# Where does the overdamped gauge propagator of a spinon Fermi surface come from?

## Question

Consider a spin-1/2 triangular layer whose spins are represented by fermionic spinons. The spinons fill a Fermi sea and couple to an emergent U(1) gauge field. For two spin species in a parabolic band, I would like to derive the inverse propagator of the transverse gauge field at imaginary frequency $\nu$,

$$D_T^{-1}(q,\nu)=\frac{k_F|\nu|}{\pi q}+\frac{q^2}{12\pi m},$$

including both coefficients. Three points puzzle me:

- The spinon action contains a term proportional to $\mathbf a^2$. Why does it not give the gauge field a mass?
- Why does the temporal component behave differently from the transverse one?
- How does this expression lead to an overdamped mode with $\omega\propto q^3$?

I have the triangular layers of YbMgGaO₄ or NaYbSe₂ in mind, but the scales of a model layer would be enough as an example.

## Answer

In the model defined below, the gauge field acquires its whole action from the response of the spinons. For a parabolic band this response can be evaluated in closed form. Your formula is its leading part for $q\ll k_F$ and $|\nu|\ll v_Fq$, and the same calculation settles the three points.

### 1. Premises and conventions

Set $\hbar=1$ until the numerical example. Write the spin on site $j$ in terms of two fermions, with a constraint on their number:

$$\mathbf S_j=\frac12\sum_{\alpha\beta}f^\dagger_{j\alpha}\boldsymbol\sigma_{\alpha\beta}f_{j\beta},\qquad \sum_\alpha f^\dagger_{j\alpha}f_{j\alpha}=1 .$$

Both expressions are unchanged by $f_{j\alpha}\to e^{i\theta_j}f_{j\alpha}$, with an independent phase on every site. This redundancy is the gauge symmetry. The premises are as follows.

1. **The state.** The spinons are in a mean-field state with uniform hopping, no background flux and no pairing. The magnitude of the hopping is held fixed. Its fluctuating phase on a bond is the line integral of a vector field $\mathbf a$ along that bond. A Lagrange multiplier $a_0$ imposes the constraint.
2. **The continuum model.** The two spin species have the dispersion $\xi_{\mathbf k}=k^2/2m-\mu$ and are minimally coupled to $(a_0,\mathbf a)$ with unit charge. The gauge field is smooth and noncompact, and it has no bare action.
3. **Gaussian order.** The effective action is kept to second order in the gauge field, and the propagator is the inverse of that quadratic kernel.
4. **Ground state.** The layer is infinite, free of disorder and at zero temperature.

With $\mu=k_F^2/2m$, the density and the density of states at the Fermi level, both summed over spin, and the Fermi velocity are

$$n=2\int_{k<k_F}\frac{d^2k}{(2\pi)^2}=\frac{k_F^2}{2\pi},\qquad N_F=\frac{dn}{d\mu}=\frac m\pi,\qquad v_F=\frac{k_F}{m}. \tag{1}$$

The Euclidean action is

$$S=\int d\tau\,d^2r\left\{\sum_\alpha\left[\bar f_\alpha(\partial_\tau-ia_0-\mu)f_\alpha+\frac{|(\nabla-i\mathbf a)f_\alpha|^2}{2m}\right]+in\,a_0\right\}. \tag{2}$$

It is invariant under $f\to e^{i\theta}f$, $\mathbf a\to\mathbf a+\nabla\theta$, $a_0\to a_0+\partial_\tau\theta$ for any smooth $\theta$ that vanishes at infinity, since the last term changes by a total derivative. We use this freedom to choose the Coulomb gauge, $\nabla\cdot\mathbf a=0$.

Fields are expanded in plane waves $e^{i\mathbf q\cdot\mathbf r-i\nu\tau}$. For each $\mathbf q$ two components remain: $a_0$, and the component $a_T$ of $\mathbf a$ along $\hat{\mathbf z}\times\hat{\mathbf q}$. The model is isotropic, so we put $\mathbf q$ along $x$, and then $a_T$ points along $y$. The symbol $\nu$ denotes an imaginary (Matsubara) frequency, and $\omega$ a real one, with time dependence $e^{-i\omega t}$.

### 2. Integrating out the spinons

Multiplying out the square in (2) gives $S=S_0+S_1$, where $S_0$ describes free spinons and

$$S_1=\int d\tau\,d^2r\left[-ia_0(\rho-n)-\mathbf a\cdot\mathbf j+\frac{\rho\,\mathbf a^2}{2m}\right]. \tag{3}$$

The density and the paramagnetic current are

$$\rho=\sum_\alpha\bar f_\alpha f_\alpha,\qquad \mathbf j=\frac{1}{2mi}\sum_\alpha\left[\bar f_\alpha\nabla f_\alpha-(\nabla\bar f_\alpha)f_\alpha\right].$$

The last term of (3) is the diamagnetic term. Define the effective action by $e^{-S_{\rm eff}}=\langle e^{-S_1}\rangle_0$, with the average taken in the free Fermi sea. The cumulant expansion reads

$$S_{\rm eff}=\langle S_1\rangle_0-\frac12\left(\langle S_1^2\rangle_0-\langle S_1\rangle_0^2\right)+\dots$$

Because $\langle\rho\rangle_0=n$ and $\langle\mathbf j\rangle_0=0$, the first cumulant reduces to the integral of $n\mathbf a^2/2m$. At second order in the gauge field, the second cumulant contains the connected correlators of $\rho$ and $\mathbf j$.

A gauge field of wave vector $\mathbf q$ scatters a spinon from $\mathbf k-\mathbf q/2$ to $\mathbf k+\mathbf q/2$. The vertex is $V=1$ for the density and $V=k_y/m$ for the transverse current. The mixed correlator contains one vertex of each kind. Its integrand is odd in $k_y$, so it vanishes, and the two components decouple:

$$S_{\rm eff}=\frac12\int\frac{d^2q\,d\nu}{(2\pi)^3}\left[\Pi_0\,|a_0|^2+\Pi_T\,|a_T|^2\right], \tag{4}$$

$$\Pi_0=\chi_0,\qquad \Pi_T=\frac nm-\chi_T . \tag{5}$$

Here $\chi_0$ is the density correlator and $\chi_T$ is the transverse current correlator. They enter with opposite signs because the coupling of $a_0$ carries a factor $-i$, whose square is $-1$. The Gaussian weight (4) gives the propagators $D_0=1/\Pi_0$ and $D_T=1/\Pi_T$. In Cartesian components the spatial propagator is $(\delta_{ij}-q_iq_j/q^2)D_T$.

By Wick's theorem each correlator is a loop of two Green functions $1/(i\epsilon-\xi)$. With $\xi_\pm=\xi_{\mathbf k\pm\mathbf q/2}$,

$$\chi=-2\int\frac{d^2k}{(2\pi)^2}\,V^2\int\frac{d\epsilon}{2\pi}\,\frac{1}{(i\epsilon-\xi_-)(i\epsilon+i\nu-\xi_+)} .$$

The minus sign belongs to the fermion loop, and the factor 2 counts the spin species. If $\xi_+$ and $\xi_-$ have the same sign, both poles lie on the same side of the real $\epsilon$ axis and the integral vanishes. Otherwise closing the contour picks up one residue. With the occupations $n_\pm=\Theta(-\xi_\pm)$, all cases combine into

$$\chi(q,\nu)=2\int\frac{d^2k}{(2\pi)^2}\,V^2\,\frac{n_--n_+}{\Delta-i\nu},\qquad \Delta=\xi_+-\xi_-=\frac{qk_x}{m}. \tag{6}$$

### 3. Why there is no mass term

Set $\nu=0$ and then let $q\to0$. The ratio $(n_--n_+)/\Delta$ tends to $\delta(\xi_{\mathbf k})$, which puts the integral on the Fermi circle. With $k_y=k_F\sin\varphi$,

$$\chi_T(q\to0,0)=N_Fv_F^2\int_0^{2\pi}\frac{d\varphi}{2\pi}\sin^2\varphi=\frac{k_F^2}{2\pi m}=\frac nm . \tag{7}$$

The paramagnetic term therefore cancels the diamagnetic term in (5), and $\Pi_T(q\to0,0)=0$.

Gauge invariance lies behind this cancellation. A static longitudinal field is a pure gauge, so it cannot change the action. To check this, insert the longitudinal vertex $V=k_x/m$ into (6) at $\nu=0$:

$$\chi_L(q,0)=\frac{2}{mq}\int\frac{d^2k}{(2\pi)^2}\,k_x\,(n_--n_+)=\frac nm .$$

The last step uses the fact that $n_-$ and $n_+$ describe Fermi discs centred at $k_x=q/2$ and $k_x=-q/2$, each holding the density $n/2$. The longitudinal kernel $n/m-\chi_L$ thus vanishes at every $q$. As $q\to0$ the weight $\delta(\xi_{\mathbf k})$ is isotropic, so $k_x^2$ and $k_y^2$ have the same average, and the transverse kernel inherits the cancellation.

The order of limits matters. If $q\to0$ at fixed $\nu\neq0$, the numerator of (6) vanishes while the denominator stays finite, and $\Pi_T\to n/m$. This is why the result needs the condition $|\nu|\ll v_Fq$.

### 4. The kernels in closed form

Split (6) into its two terms. In the term with $n_-$, substitute $\mathbf k\to\mathbf k+\mathbf q/2$. In the term with $n_+$, substitute $\mathbf k\to\mathbf k-\mathbf q/2$ and then $k_x\to-k_x$. These substitutions leave the vertices $1$ and $k_y/m$ unchanged, and they turn the two terms into complex conjugates:

$$\chi=4\,\mathrm{Re}\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,\frac{V^2}{(q/m)(k_x+q/2)-i\nu}. \tag{8}$$

This expression is even in $\nu$, so $-i\nu$ may be replaced by $i|\nu|$. Introduce the dimensionless variables

$$u=\frac{k_x}{k_F},\qquad \eta=\frac{q}{2k_F},\qquad s=\frac{|\nu|}{v_Fq},\qquad z=\eta+is .$$

The denominator becomes $v_Fq\,(u+z)$. At fixed $u$, the component $k_y$ runs between $\pm k_F\sqrt{1-u^2}$, so

$$\int dk_y=2k_F(1-u^2)^{1/2},\qquad \int k_y^2\,dk_y=\frac23k_F^3(1-u^2)^{3/2}.$$

Collecting the prefactors with the help of (1) gives

$$\chi_0=\frac m\pi\,\frac{\mathrm{Re}\,I_1}{\pi\eta},\qquad \chi_T=\frac nm\,\frac{2\,\mathrm{Re}\,I_3}{3\pi\eta},\qquad I_p=\int_{-1}^1\frac{(1-u^2)^{p/2}}{u+z}\,du . \tag{9}$$

Both integrals follow from $I_{-1}$. Define $R=i\sqrt{1-z^2}$ with the principal square root. This function is analytic for $\mathrm{Im}\,z>0$, satisfies $R^2=z^2-1$, and behaves as $z$ at large $|z|$. Substituting $u=\cos\vartheta$ and then $\zeta=e^{i\vartheta}$ gives an integral around the unit circle:

$$I_{-1}=\int_0^\pi\frac{d\vartheta}{z+\cos\vartheta}=\oint\frac{d\zeta}{i(\zeta^2+2z\zeta+1)}=\frac\pi R .$$

The poles are at $\zeta=-z\pm R$, and their product is 1. The pole $-z+R$ is the enclosed one: it tends to zero at large $|z|$, and it cannot cross the unit circle unless $z$ is real.

Now insert the identity $1-u^2=(1-z^2)+(z-u)(z+u)$ into $I_p$. The part that is odd in $u$ integrates to zero, which leaves

$$I_p=(1-z^2)\,I_{p-2}+z\int_{-1}^1(1-u^2)^{(p-2)/2}\,du .$$

The remaining integral equals $\pi$ for $p=1$ and $\pi/2$ for $p=3$. Hence

$$I_1=\pi(z-R),\qquad I_3=\pi\left(\frac32z-z^3+R^3\right). \tag{10}$$

In (9), the term $3z/2$ of $I_3$ contributes $n/m$ to $\chi_T$, and this removes the diamagnetic term. For the other terms we need

$$\mathrm{Re}\,z^3=\eta^3-3\eta s^2,\qquad \mathrm{Re}\,R^3=\mathrm{Im}\,(1-z^2)^{3/2},\qquad \mathrm{Re}\,R=-\mathrm{Im}\,(1-z^2)^{1/2}.$$

The two kernels are then

$$\Pi_T=\frac nm\left[\frac23\eta^2-2s^2-\frac{2}{3\eta}\,\mathrm{Im}\,(1-z^2)^{3/2}\right], \tag{11}$$

$$\Pi_0=\frac m\pi\left[1+\frac1\eta\,\mathrm{Im}\,(1-z^2)^{1/2}\right]. \tag{12}$$

No expansion in $q$ or $\nu$ has been made so far. The static kernels are the limits $s\to0^+$.

### 5. The transverse propagator

Take the static case first. For $s=0$ and $\eta<1$, the quantity $1-z^2$ is real and positive, so the imaginary part in (11) vanishes:

$$\Pi_T(q,0)=\frac nm\cdot\frac23\eta^2=\frac{q^2}{12\pi m}\qquad(q<2k_F).$$

The emergent magnetic field $b=\partial_xa_y-\partial_ya_x$ has Fourier components of magnitude $q|a_T|$. A static field therefore costs the energy $b^2/(24\pi m)$ per unit area. This positive energy is the Landau diamagnetism of the spinons.

For the frequency dependence, use the binomial series, which converges for $|z|<1$:

$$(1-z^2)^{3/2}=1-\frac32z^2+\frac38z^4+\dots$$

With $\mathrm{Im}\,z^2=2\eta s$ and $\mathrm{Im}\,z^4=4\eta s(\eta^2-s^2)$, equation (11) becomes

$$\Pi_T=\frac nm\left[\frac23\eta^2+2s\left(1-s+\frac{s^2}{2}-\frac{\eta^2}{2}+\dots\right)\right]. \tag{13}$$

The omitted terms in the round bracket are of fourth and higher degree in $s$ and $\eta$. For $s\ll1$ and $\eta\ll1$ that bracket can be replaced by 1, whatever the ratio of $s$ to $\eta^2$. The frequency-dependent term is then

$$\frac nm\cdot2s=\frac{k_F^2}{2\pi m}\cdot\frac{2m|\nu|}{k_Fq}=\frac{k_F|\nu|}{\pi q}.$$

Adding the static term gives the result:

$$\boxed{D_T^{-1}(q,\nu)=\frac{k_F|\nu|}{\pi q}+\frac{q^2}{12\pi m}},\qquad q\ll k_F,\quad|\nu|\ll v_Fq . \tag{14}$$

It holds under premises 1 to 4. Each spin species supplies half of each coefficient. According to (13), the leading relative corrections to the first term are $-|\nu|/(v_Fq)$ and $-q^2/(8k_F^2)$.

The step from the full kernel (11) to its leading part (14) is tested in the figure, which shows both in units of $n/m$ against $s=|\nu|/(v_Fq)$, for $q/k_F$ = 0.1 and 0.4. The two forms agree for $s\ll1$, where the static plateau $2\eta^2/3$ gives way to the linear rise $2s$ near $s=\eta^2/3$. They part as $s$ approaches 1: the leading form keeps growing, while the full kernel levels off at the diamagnetic term $n/m$.

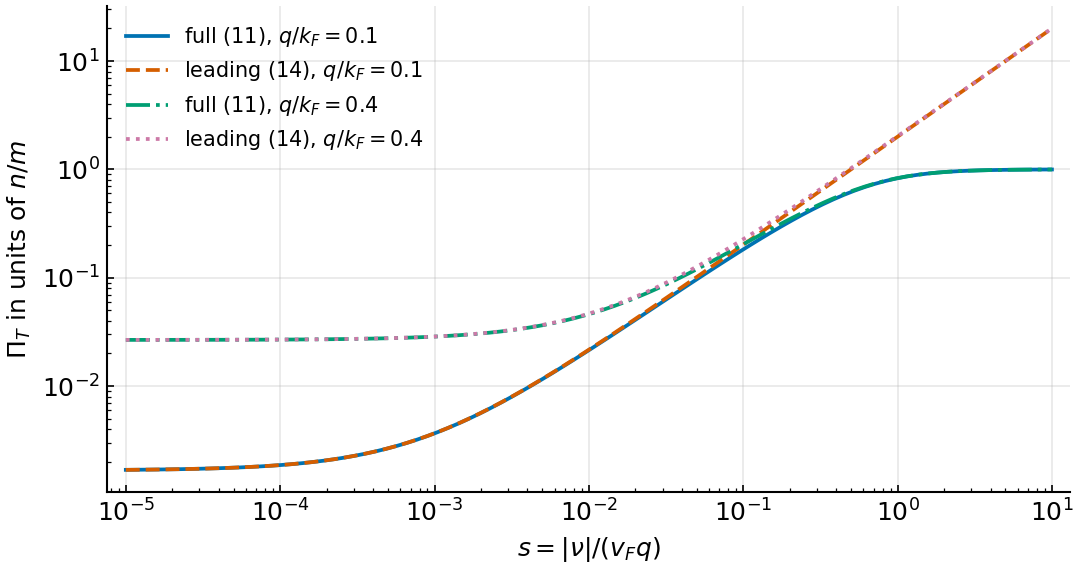

### 6. The temporal component is screened

In (12), the expansion $(1-z^2)^{1/2}=1-z^2/2+\dots$ has the imaginary part $-\eta s+\dots$, so in the same regime

$$\Pi_0=\frac m\pi\left(1-\frac{|\nu|}{v_Fq}+\dots\right),\qquad D_0\simeq\frac\pi m . \tag{15}$$

At $\nu=0$, equation (12) gives $\Pi_0=m/\pi$ for every $q<2k_F$. The temporal propagator thus stays finite as $q\to0$.

The difference between the two components can be read from (2). A constant $ia_0$ shifts the chemical potential, and the Fermi sea responds with the nonzero compressibility $N_F$. A constant $\mathbf a$ shifts the origin of momentum space, and the Fermi sea follows it at no cost in energy.

To see that (15) describes screening, suppose for a moment that the action also contained a bare electric term $(\nabla a_0)^2/2g^2$. Without spinons, the static propagator would have the Coulomb form $g^2/q^2$. With spinons it becomes, for $q<2k_F$,

$$D_0(q,0)=\frac{g^2}{q^2+\kappa^2},\qquad \kappa^2=\frac{g^2m}{\pi},$$

with the screening length $1/\kappa$. Our model is the limit $g\to\infty$, which returns $D_0=\pi/m$.

A spinon on the Fermi circle couples to $a_0$ with strength 1. If it moves perpendicular to $\mathbf q$, it couples to $a_T$ with strength $v_F$. The magnitudes of the two static exchange interactions between such spinons are in the ratio

$$\frac{v_F^2\,D_T(q,0)}{D_0(q,0)}=\frac{12k_F^2}{q^2}, \tag{16}$$

so transverse exchange dominates at small momentum transfer.

### 7. Real frequencies and the overdamped mode

The retarded kernel follows by continuing from $\nu>0$ with $i\nu\to\omega+i0$. This means $s\to-iw$, where $w=\omega/(v_Fq)$. Taking an imaginary part is not an analytic operation, so we first define $F(z)=(1-z^2)^{3/2}$ and write

$$\mathrm{Im}\,F(\eta+is)=\frac{F(\eta+is)-F(\eta-is)}{2i}.$$

The right side is analytic in $s$, and (11) continues to

$$\Pi_T^R=\frac nm\left[\frac23\eta^2+2w^2+\frac{i}{3\eta}\Big(F(\eta+w)-F(\eta-w)\Big)\right]. \tag{17}$$

For $\eta<1$ this function is analytic in the disc $|w|<1-\eta$, so it also defines the continuation through the real axis into the lower half of that disc. For small $\eta$ and $w$ it reduces to (14) with $|\nu|\to-i\omega$:

$$D_T^R(q,\omega)=\left[\frac{q^2}{12\pi m}-\frac{ik_F\omega}{\pi q}\right]^{-1}=\frac{12\pi m}{q^2}\,\frac{1}{1-i\omega/\Gamma_q}. \tag{18}$$

The pole lies on the negative imaginary axis:

$$\boxed{\omega=-i\Gamma_q,\qquad\Gamma_q=\frac{q^3}{12\,m\,k_F}} \tag{19}$$

At the pole, $|\omega|/(v_Fq)=q^2/(12k_F^2)$. For $q\ll k_F$ the pole therefore lies inside the range in which (14) was derived.

Its first correction follows from (13) with $s=-\gamma$, where $\omega=-i\gamma v_Fq$. The kernel vanishes when $2\gamma(1+\gamma-\eta^2/2+\dots)=2\eta^2/3$. One iteration gives $\gamma=(\eta^2/3)(1+\eta^2/6+\dots)$, so the decay rate belonging to the zero of (17) is

$$\Gamma_q^{\rm full}=\Gamma_q\left(1+\frac{q^2}{24k_F^2}+\dots\right). \tag{20}$$

Equation (18) is the Fourier transform of $(\pi q/k_F)\,e^{-\Gamma_qt}\,\Theta(t)$. A disturbance of the emergent magnetic field thus decays without oscillating, which is what overdamped means. The spectral function is

$$\mathrm{Im}\,D_T^R=\frac{12\pi m}{q^2}\,\frac{\omega\,\Gamma_q}{\omega^2+\Gamma_q^2}.$$

It has its maximum at $\omega=\Gamma_q$ and falls to half of that height at $\omega=(2\pm\sqrt3)\,\Gamma_q$. The position of the peak and its full width $2\sqrt3\,\Gamma_q$ both scale as $q^3$.

The origin of the damping, and a second derivation of its coefficient, come from continuing (6) directly. The imaginary part of $1/(\Delta-\omega-i0)$ is $\pi\delta(\Delta-\omega)$. For small $q$ we may put $n_--n_+=\Delta\,\delta(\xi_{\mathbf k})$, and for $|\omega|\ll v_Fq$ this gives

$$\mathrm{Im}\,\chi_T^R=\pi\omega N_Fv_F^2\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\sin^2\varphi\;\delta(v_Fq\cos\varphi-\omega)\simeq\frac{k_F\,\omega}{\pi q}.$$

Since $\mathrm{Im}\,\Pi_T^R=-\mathrm{Im}\,\chi_T^R$, this agrees with (18). The delta function selects the two parts of the Fermi circle near $\varphi=\pm\pi/2$, where the spinon velocity is perpendicular to $\mathbf q$ and lies along the gauge field. The field loses energy by creating particle-hole pairs there, which is Landau damping. The three powers of $q$ in (19) come from a restoring force proportional to $q^2$ divided by a friction coefficient proportional to $1/q$.

### 8. Numerical illustration for a triangular layer

Take a model triangular layer with one spin 1/2 per site. Assume a lattice spacing $d$ of 0.35 nm and a spinon Fermi energy $E_F$ of 1 meV. All numbers below belong to this model at zero temperature, and they are not measured properties of either compound you name.

The area per site is $\sqrt3\,d^2/2$, and the constraint places one spinon on each site. With $\hbar$ restored,

$$n=\frac{2}{\sqrt3\,d^2},\qquad k_F=\sqrt{2\pi n},\qquad m=\frac{\hbar^2k_F^2}{2E_F},\qquad v_F=\frac{\hbar k_F}{m}.$$

The density is 9.43 nm⁻², the Fermi wave number is 7.70 nm⁻¹, the spinon mass is 2260 electron masses, and the Fermi velocity is 395 m/s. The decay rate (19) takes the form

$$\hbar\Gamma_q=\frac{\hbar^2q^3}{12\,m\,k_F}=\frac{E_F}{6}\left(\frac{q}{k_F}\right)^3 .$$

The table compares this energy with the particle-hole scale $\hbar v_Fq$. Its last column comes from solving $\Pi_T^R=0$ numerically with the unexpanded kernel (17).

| $q/k_F$ | $2\pi/q$ (nm) | $\hbar v_Fq$ (meV) | $\hbar\Gamma_q$ (meV) | $1/\Gamma_q$ (ns) | $\Gamma_q^{\rm full}/\Gamma_q$ |
|---|---|---|---|---|---|
| 0.05 | 16.3 | 0.100 | 2.08 × 10⁻⁵ | 31.6 | 1.0001 |
| 0.1 | 8.16 | 0.200 | 1.67 × 10⁻⁴ | 3.95 | 1.0004 |
| 0.2 | 4.08 | 0.400 | 0.00133 | 0.494 | 1.0017 |
| 0.4 | 2.04 | 0.800 | 0.0107 | 0.0617 | 1.0067 |

Each doubling of $q$ multiplies $\Gamma_q$ by 8. In every row the cubic law reproduces the zero of the unexpanded kernel to better than one per cent.

At $q/k_F$ = 0.1, the diamagnetic term $\hbar^2n/m$ is 0.318 meV. The paramagnetic term cancels all of it except the static stiffness $\hbar^2q^2/(12\pi m)$, which is 5.31 × 10⁻⁴ meV. The ratio (16) of transverse to temporal exchange is 1200. A modulation of the emergent magnetic field with this wave number has a wavelength of 8.16 nm and relaxes in 3.95 ns, whereas a spinon at the Fermi velocity covers the distance $1/q$ in 0.00329 ns.